\paragraph{Problem.}
A model of a poly(butene-1-sulfone) resist consists of chains of an assumed length $N_0=2000$ segments. The repeat unit $\mathrm{C_4H_8SO_2}$ has molar mass $M_0=120.2$ g/mol. The developer is a mixture of a ketone and an alcohol, with alcohol volume fraction $x=0.40$. Further assumed parameters are the polymer density $\rho=1.4$ g/cm$^3$, a molar volume $v=100$ cm$^3$/mol for both liquids, and three composition-independent Flory--Huggins parameters at the development temperature: $\chi_k=0.40$ (polymer--ketone), $\chi_a=1.20$ (polymer--alcohol) and $\chi_{ka}=0.50$ (ketone--alcohol). Exposure cuts the main chain at an assumed absorbed energy $\varepsilon=10$ eV per cut and leaves these parameters unchanged. Take the polymer as amorphous, volumes as additive, phases as equilibrated, and the ketone-to-alcohol ratio as the same in every phase. All results belong to this model.

(a) Find the length $N^*$ below which chains of uniform length mix with the developer in all proportions, and express it as a molar mass and in repeat units.
(b) Find the coexisting compositions for the unexposed chains.
(c) Find the cuts per chain and the absorbed energy per volume that give complete miscibility if the fragments are equal, and lower bounds on both if the cuts fall at random.
(d) Find $N^*$ at $x=0.45$, and the alcohol fraction above which the unexposed chains have a miscibility gap.

\paragraph{Solution. What $N$ counts.}
A lattice site has the volume of one solvent molecule, and a segment is the piece of chain that fills one site. A chain of molar mass $M$ therefore has $N=M/(\rho v)$ segments, with $\rho v=140$ g/mol. Each $\chi$ refers to this same site volume.

\paragraph{How two liquids give one $\chi$.}
With volume fractions $\phi$, $\phi_k$ and $\phi_a$ of polymer, ketone and alcohol, the Flory--Huggins free energy of mixing per site, in units of $k_BT$, is
\begin{equation}
g=\frac{\phi}{N}\ln\phi+\phi_k\ln\phi_k+\phi_a\ln\phi_a
+\chi_k\phi\phi_k+\chi_a\phi\phi_a+\chi_{ka}\phi_k\phi_a .
\end{equation}
The fixed solvent ratio means $\phi_k=(1-x)(1-\phi)$ and $\phi_a=x(1-\phi)$. Subtract the free energy of the premixed developer by defining $f(\phi)=g(\phi)-(1-\phi)g(0)$. The subtracted term is linear in $\phi$, so its total is unchanged when a sample separates into phases. The logarithms of $x$ and $1-x$ cancel, and the ketone--alcohol term acquires the factor $(1-\phi)^2-(1-\phi)=-\phi(1-\phi)$:
\begin{equation}\label{eq:f}
f=\frac{\phi}{N}\ln\phi+(1-\phi)\ln(1-\phi)+\chi\phi(1-\phi),
\end{equation}
\begin{equation}\label{eq:chi}
\chi=(1-x)\chi_k+x\chi_a-x(1-x)\chi_{ka}.
\end{equation}
A positive $\chi_{ka}$ lowers $\chi$ because the polymer dilutes unfavourable ketone--alcohol contacts. The data give
\begin{equation}
\chi=0.240+0.480-0.120=0.600.
\end{equation}

\paragraph{Why the curvature decides.}
A sample that splits into compositions $\phi_1$ and $\phi_2$ has, by the lever rule, the free energy of the chord joining these two points of $f$. If $f''>0$ throughout $0<\phi<1$, every chord lies above the curve and no split lowers the free energy, however far apart $\phi_1$ and $\phi_2$ are. If $f''<0$ somewhere, a short chord there lies below the curve and the sample demixes. The sign of the smallest value of $f''$ thus settles whether a gap exists.

\paragraph{The threshold from a completed square (a).}
Differentiating Eq.~(\ref{eq:f}) twice gives
\begin{equation}\label{eq:curv}
f''=\frac{1}{N\phi}+\frac{1}{1-\phi}-2\chi
=\left(1+\frac{1}{\sqrt N}\right)^{2}-2\chi
+\frac{\left[(1-\phi)/\sqrt N-\phi\right]^2}{\phi(1-\phi)} .
\end{equation}
The last term is non-negative and vanishes at $\phi_c=1/(1+\sqrt N)$. The smallest curvature is therefore $2(\chi_c-\chi)$, where
\begin{equation}\label{eq:chic}
\chi_c(N)=\frac12\left(1+\frac{1}{\sqrt N}\right)^2 .
\end{equation}
It is positive when $1/\sqrt N>\sqrt{2\chi}-1$. For $\chi\le 1/2$ every finite $N$ satisfies this inequality, and there is no threshold. For $\chi>1/2$ both sides are positive, so it may be inverted and squared:
\begin{equation}\label{eq:Nstar}
N<N^*=\frac{1}{\left(\sqrt{2\chi}-1\right)^2}.
\end{equation}
At $N=N^*$ the curvature touches zero at one composition, the critical point, and longer chains have a miscibility gap. For $\chi>2$ the formula gives $N^*<1$, so even single segments have a gap. Here
\begin{equation}
N^*=\frac{1}{(1.09545-1)^2}=109.8,
\end{equation}
\begin{equation}
M^*=N^*\rho v=109.8\times 140\ \mathrm{g/mol}=15.4\ \mathrm{kg/mol},
\end{equation}
which is $M^*/M_0=128$ repeat units. The critical polymer fraction is $\phi_c=0.0871$.

\paragraph{Where the fixed solvent ratio enters.}
A split that lowers the free energy at fixed $x$ remains available when the phases may differ in $x$. The gap above $N^*$ therefore survives the removal of that premise, whereas the proof of miscibility below $N^*$ uses it.

\paragraph{What a gap leaves dissolved (b).}
Coexisting phases share a tangent to $f$, so they have equal values of its slope and of its intercept,
\begin{equation}
f'=\frac{1+\ln\phi}{N}-\ln(1-\phi)-1+\chi(1-2\phi),
\end{equation}
\begin{equation}
f-\phi f'=\ln(1-\phi)+\left(1-\frac1N\right)\phi+\chi\phi^2 .
\end{equation}
Solving the two conditions numerically for $N=N_0$ gives $\phi_1=4.1 \times 10^{-13}$ and $\phi_2=0.240$. The developer saturates at a polymer concentration $\rho\phi_1=5.7 \times 10^{-13}$ g/cm$^3$. The undissolved polymer takes up developer and, at equilibrium, occupies $1/\phi_2=4.16$ times its dry volume.

\paragraph{From length to absorbed energy (c).}
With $s$ cuts a chain yields $s+1$ fragments. If these are equal, with length treated as a continuous variable, Eq.~(\ref{eq:Nstar}) requires $s+1>N_0/N^*=18.2$, and the smallest such integer is $s=18$. The dry film contains $n_c=N_A/(N_0v)=3.01 \times 10^{18}$ chains per cm$^3$, where $N_A$ is the Avogadro constant. The absorbed energy per volume is
\begin{equation}\label{eq:E}
E=s\,\varepsilon\,n_c=18\times(1.60 \times 10^{-18}\ \mathrm{J})\times(3.01 \times 10^{18}\ \mathrm{cm^{-3}})=86.8\ \mathrm{J/cm^3}.
\end{equation}

\paragraph{Which average meets $N^*$.}
For fragments of lengths $N_i$ and volume fractions $\phi_i$, with $\sum_i\phi_i=\phi$, the first term of Eq.~(\ref{eq:f}) becomes $\sum_i(\phi_i/N_i)\ln\phi_i$. Define the weight average $N_w=\sum_iN_i\phi_i/\phi$, which dilution leaves unchanged. Displace each $\phi_i$ by $tN_i\phi_i/(\phi N_w)$, so that $\phi$ changes by $t$. At $t=0$,
\begin{equation}
\frac{d^2f}{dt^2}=\sum_i\frac{N_i\phi_i}{(\phi N_w)^2}+\frac{1}{1-\phi}-2\chi
=\frac{1}{N_w\phi}+\frac{1}{1-\phi}-2\chi .
\end{equation}
This is Eq.~(\ref{eq:curv}) with $N_w$ in place of $N$, so a mixture with $N_w>N^*$ is unstable at some dilution. The argument tests small displacements along one direction, and establishes $N_w\le N^*$ as a necessary condition for complete miscibility.

\paragraph{The cost of random cuts.}
Let each of the $N_0-1$ links between segments break independently with probability $p$, so that the mean number of cuts is $s=p(N_0-1)$. The average $N_w$ is the mean length of the fragment containing a randomly chosen segment. A chain has $N_0-j$ pairs of segments $j$ links apart, and each pair stays connected with probability $(1-p)^j$. Hence
\begin{equation}
N_w=1+\frac{2}{N_0}\sum_{j=1}^{N_0-1}(N_0-j)(1-p)^j
=\frac{2-p}{p}-\frac{2(1-p)\left[1-(1-p)^{N_0}\right]}{N_0p^2}.
\end{equation}
A mean of 18 random cuts leaves $N_w=209$, above $N^*$, so this mixture still has a gap. Each term of the sum falls as $p$ rises, so $N_w=N^*$ has a single root, $p=0.0175$. Complete miscibility therefore requires $s\ge 35.1$ and, by Eq.~(\ref{eq:E}), $E\ge 169$ J/cm$^3$, which is 1.95 times the energy for equal fragments.

\paragraph{What the alcohol fraction controls (d).}
Equation~(\ref{eq:chi}) can be written $\chi=\chi_k+bx+\chi_{ka}x^2$, with $b=\chi_a-\chi_k-\chi_{ka}=0.30$. Since $b$ and $\chi_{ka}$ are positive, adding alcohol raises $\chi$ and shortens $N^*$. At $x=0.45$ one finds $\chi=0.636$ and $N^*=61.0$. Removing alcohol closes the gap of the unexposed chains when $\chi$ falls to $\chi_c(N_0)=0.5226$, from Eq.~(\ref{eq:chic}). The positive root of the quadratic is
\begin{equation}
x_0=\frac{-b+\sqrt{b^2+4\chi_{ka}\left[\chi_c(N_0)-\chi_k\right]}}{2\chi_{ka}}=0.279.
\end{equation}
For $x>x_0$ the unexposed chains have a miscibility gap, while equal fragments shorter than $N^*(x)$ mix with the developer in all proportions.

The alcohol fraction $x$ is varied in the figure, which shows $N^*$ on a logarithmic scale at fixed $\chi_k=0.40$, $\chi_a=1.20$ and $\chi_{ka}=0.50$; chains of uniform length have a miscibility gap above the curve and mix in all proportions below it. The threshold falls steeply through $N_0=2000$ at $x_0=0.279$, where $\chi$ is close to $1/2$, and then more slowly, to 109.8 segments at $x=0.40$ and 61.0 at $x=0.45$. A developer richer in alcohol thus needs more cuts per chain for complete miscibility.

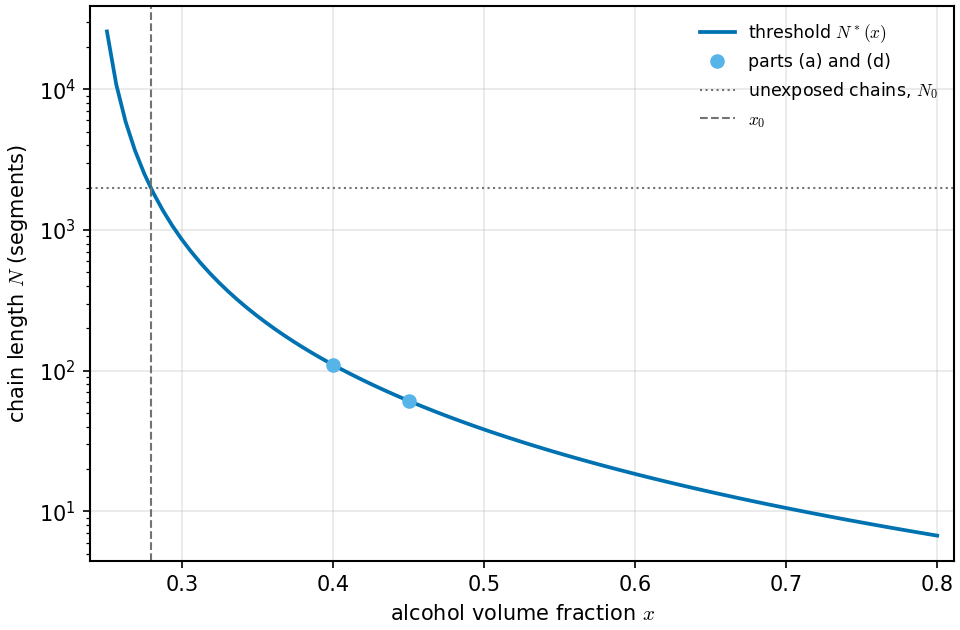

